# Continuity of oscillator strength across an ionisation threshold

## Statement

Take a nonrelativistic, spinless electron bound to a fixed nucleus of charge number $Z$, absorbing from 1s in the electric-dipole approximation. Write the photon energy as $E=I(1+\varepsilon)$, with $I=Z^2\,\mathrm{Ry}$, $\varepsilon=-1/n^2$ for the $n$p lines and $\varepsilon=k^2$ in the continuum. The reduced oscillator-strength density is

$$g=\begin{cases}I f_n\,dn/dE=n^3f_n/2=G(\varepsilon),&\varepsilon<0,\\ I\,df/dE=G(\varepsilon)\,S(k),&\varepsilon>0,\end{cases}$$

$$G=\frac{128}{3}\frac{e^{-4A}}{(1+\varepsilon)^4},\qquad A=\frac{\arctan\sqrt\varepsilon}{\sqrt\varepsilon},\qquad S=\frac1{1-e^{-2\pi/k}}.$$

For the lines, $A=n\operatorname{artanh}(1/n)$. The two branches join at threshold with all derivatives equal. The cross-section is

$$\sigma=4\pi^2\alpha a_0^2\,\mathrm{Ry}\,\frac{df}{dE}=\frac{4\pi^2\alpha a_0^2}{Z^2}\,g.$$

With a short-range local potential added and levels $\varepsilon=-1/\nu^2$, $f_n\nu^3/(2Z^2\mathrm{Ry})$ still tends to the threshold value of $df/dE$.

## Proof

In $x=Zr/a_0$, the p-wave equation $u''+(\varepsilon+2/x-2/x^2)u=0$ has the regular solution

$$u=x^2e^{-\kappa x}\,{}_1F_1(2-1/\kappa;4;2\kappa x),\qquad\kappa^2=-\varepsilon.$$

The Laplace transform of Kummer's function gives

$$L(p)=\int_0^\infty xe^{-px}u\,dx=\frac6{(p^2-\kappa^2)^2}\left(\frac{p-\kappa}{p+\kappa}\right)^{1/\kappa}.$$

The dipole integral with the 1s function $2xe^{-x}$ is therefore $J=-2L'(1)=24e^{-2A}/(1+\varepsilon)^3$. The Coulomb normalisation factors of $u$, to unity and to $\delta(\varepsilon-\varepsilon')$ respectively, are

$$N_n^2=\frac29(1+\varepsilon)\frac2{n^3},\qquad N_\varepsilon^2=\frac29(1+\varepsilon)S.$$

Inserting them in the strength summed over final sublevels, $(1+\varepsilon)N^2J^2/3$, yields both branches. Since $A=\sum_{j\ge0}(-\varepsilon)^j/(2j+1)$, $G$ is analytic for $|\varepsilon|<1$. The difference $S-1$ vanishes with all its derivatives as $\varepsilon\to0^+$, which proves the smooth join.

With the added potential, the outer WKB wave is $Bq^{-1/2}\sin\phi$, where $q^2=\varepsilon+2/x$ and $\phi'=q$. As $\nu\to\infty$ its norm approaches $\tfrac12B^2\int_0^{2\nu^2}dx/q=\pi\nu^3B^2/2$, so $B^2=2/(\pi\nu^3)$; continuum normalisation gives $B^2=1/\pi$. The inner shape, which fixes the dipole integral, is continuous in $\varepsilon$, leaving the ratio $2/\nu^3$.

## Limits and scaling

**Charge.** The pure Coulomb problem has one length, $a_0/Z$, and one energy, $I$. At fixed $\varepsilon$, $f_n$ is thus independent of $Z$, while $df/dE$ and $\sigma$ scale as $Z^{-2}$. Crossover energies scale as $Z^2$.

**Near threshold.** Using $A=1-\varepsilon/3+O(\varepsilon^2)$,

$$g=G_0\left[1-\tfrac83\varepsilon+O(\varepsilon^2)\right],\qquad G_0=\frac{128}{3e^4},$$

$$f_n=\frac{2G_0}{n^3}\left[1+\frac8{3n^2}+O(n^{-4})\right].$$

**Large $k$, within the same model.** Here $A=\pi/(2k)+O(k^{-2})$ and $S=(k/2\pi)[1+\pi/k+O(k^{-2})]$, so

$$g=\frac{64}{3\pi k^7}\left[1-\frac\pi k+O(k^{-2})\right].$$

The exponent $-d\ln\sigma/d\ln E$ therefore goes from $8/3$ at threshold to $7/2$ as $k\to\infty$.

**Crossovers.** The leading corrections reach a fraction $\delta$ at $n=\sqrt{8/(3\delta)}$ in the series and at $k=\pi/\delta$ in the tail. The continuum exceeds the continued series $G$ by that fraction at $k=2\pi/\ln(1+1/\delta)$.

## Hydrogen Lyman series

For $Z=1$, $n^3f_n\to$ 1.56. With $4\pi^2\alpha a_0^2\,\mathrm{Ry}=$ 109.8 Mb eV (1 Mb $=10^{-18}$ cm²), the threshold cross-section is 6.30 Mb.

| Final state | $E$ (eV) | $f_n$ | $g$ |
|---|---|---|---|
| 2p | 10.20 | 0.416 | 1.66 |
| 3p | 12.09 | 0.0791 | 1.07 |
| 10p | 13.47 | 0.00161 | 0.803 |
| threshold | 13.61 | – | 0.781 |
| $k=1/10$ | 13.74 | – | 0.761 |
| $k=1$ | 27.21 | – | 0.115 |

For $\delta=$ 0.1, the series crossover lies at $n=$ 5.2, the departure from $G$ at $E=$ 107 eV and the tail crossover at 13.4 keV. The exponent passes through 3 at 58.1 eV. The lines carry a total strength of 0.565 and the continuum 0.435, satisfying the Thomas–Reiche–Kuhn sum rule.

The Lyman lines, drawn as $n^3f_n/2$ against photon energy for 2p to 10p, crowd towards threshold along a curve that runs on into the continuum with neither a step nor a kink. For $Z=1$ the two branches of $g$ meet at $I=$ 13.61 eV, where they share the value $G_0=$ 0.781 and the tangent $G_0(1-\tfrac83\varepsilon)$.

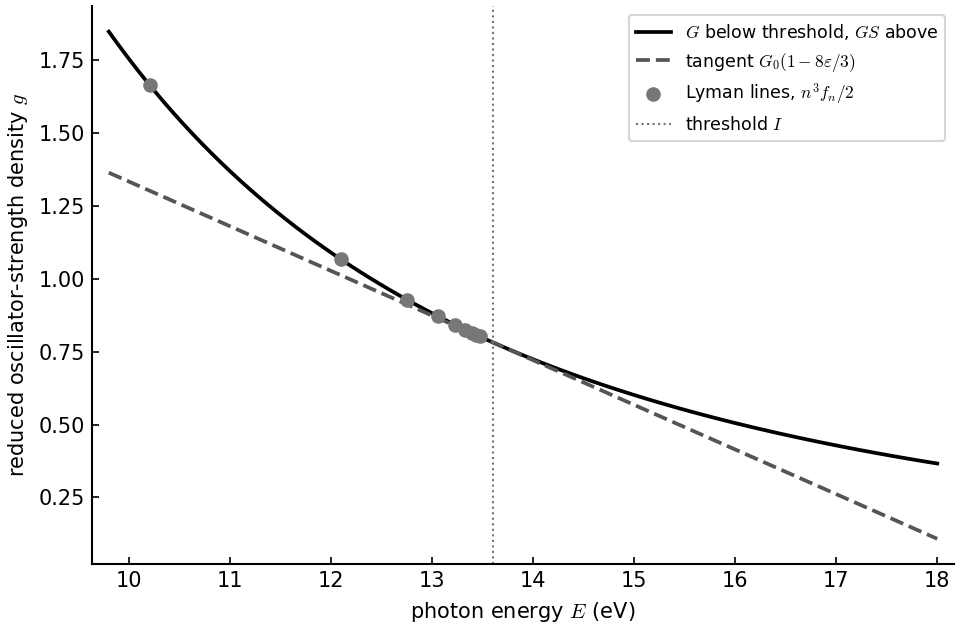

